A map of this type answers two design questions in order: which approximation is good enough, and how hard may you drive the system? Take a concrete task. You want a test case for exchange energies: a uniform electron gas with a weak density ripple, $n_0(1+\eta\cos qz)$, at $Q=q/2k_F=0.6$, where $k_F$ is the Fermi wavevector. You tolerate a 3% error in $\Delta E_x$, the exchange energy change caused by the ripple. The reference is exact exchange to order $\eta^2$, without correlation.

**Step 1: place your point in panel (a).** The colour under $(0.6,\ 3\%)$ names the simplest adequate choice among the local density approximation (LDA) and the gradient expansions of second (GE2) and fourth order (GE4).

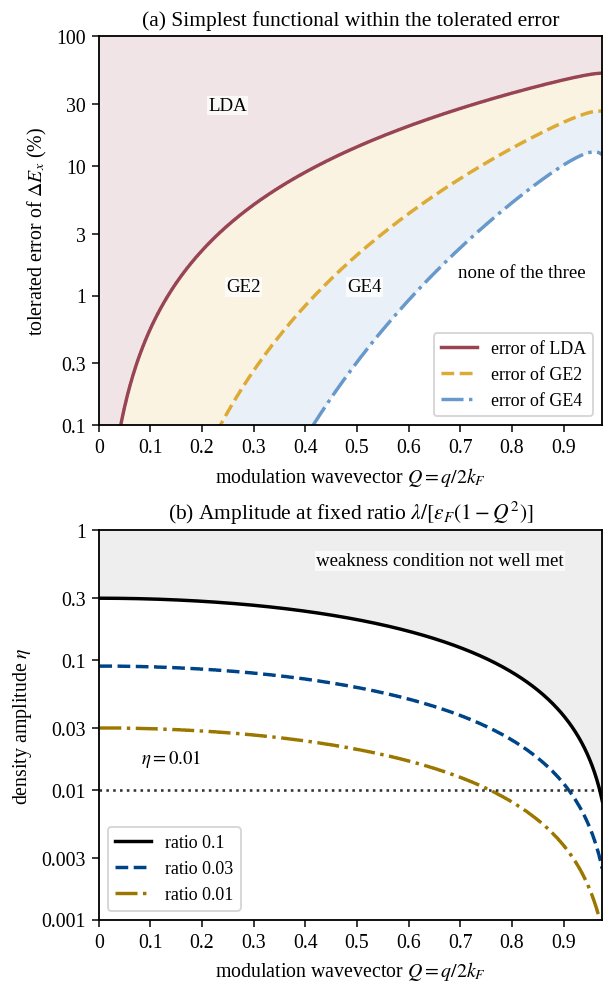

**Step 2: price the simpler options.** Slide left from your point at constant 3%. You meet the dashed curve near $Q=0.55$ and the solid one near $0.23$. Wavelength goes as $1/Q$, so GE2 becomes adequate if the ripple is stretched by a factor $0.60/0.55\approx1.09$. LDA needs $0.60/0.23\approx2.6$. The first concession is cheap, the second is not.

A smaller amplitude won't buy the same relief. The exact and approximate energies both scale as $\eta^2$, so the percentage error stays put.

**Step 3: set the amplitude in panel (b).** Each curve holds fixed the ratio of the potential's coupling strength $\lambda$ to $\varepsilon_F(1-Q^2)$, with $\varepsilon_F$ the Fermi energy. A small ratio means that the ripple counts as weak; it isn't an error bar. Go up from $Q=0.6$ to the blue dashed curve and read $\eta$ there. Dropping to the olive curve divides $\eta$ by 3, and therefore the energy signal by 9.

**Your setting:** keep $Q=0.6$ with the functional from step 1, or move to $Q=0.55$ and use GE2. In either case, take $\eta$ from the blue curve if numerical noise is your worry, and from the olive one if a stricter weak-ripple limit matters more.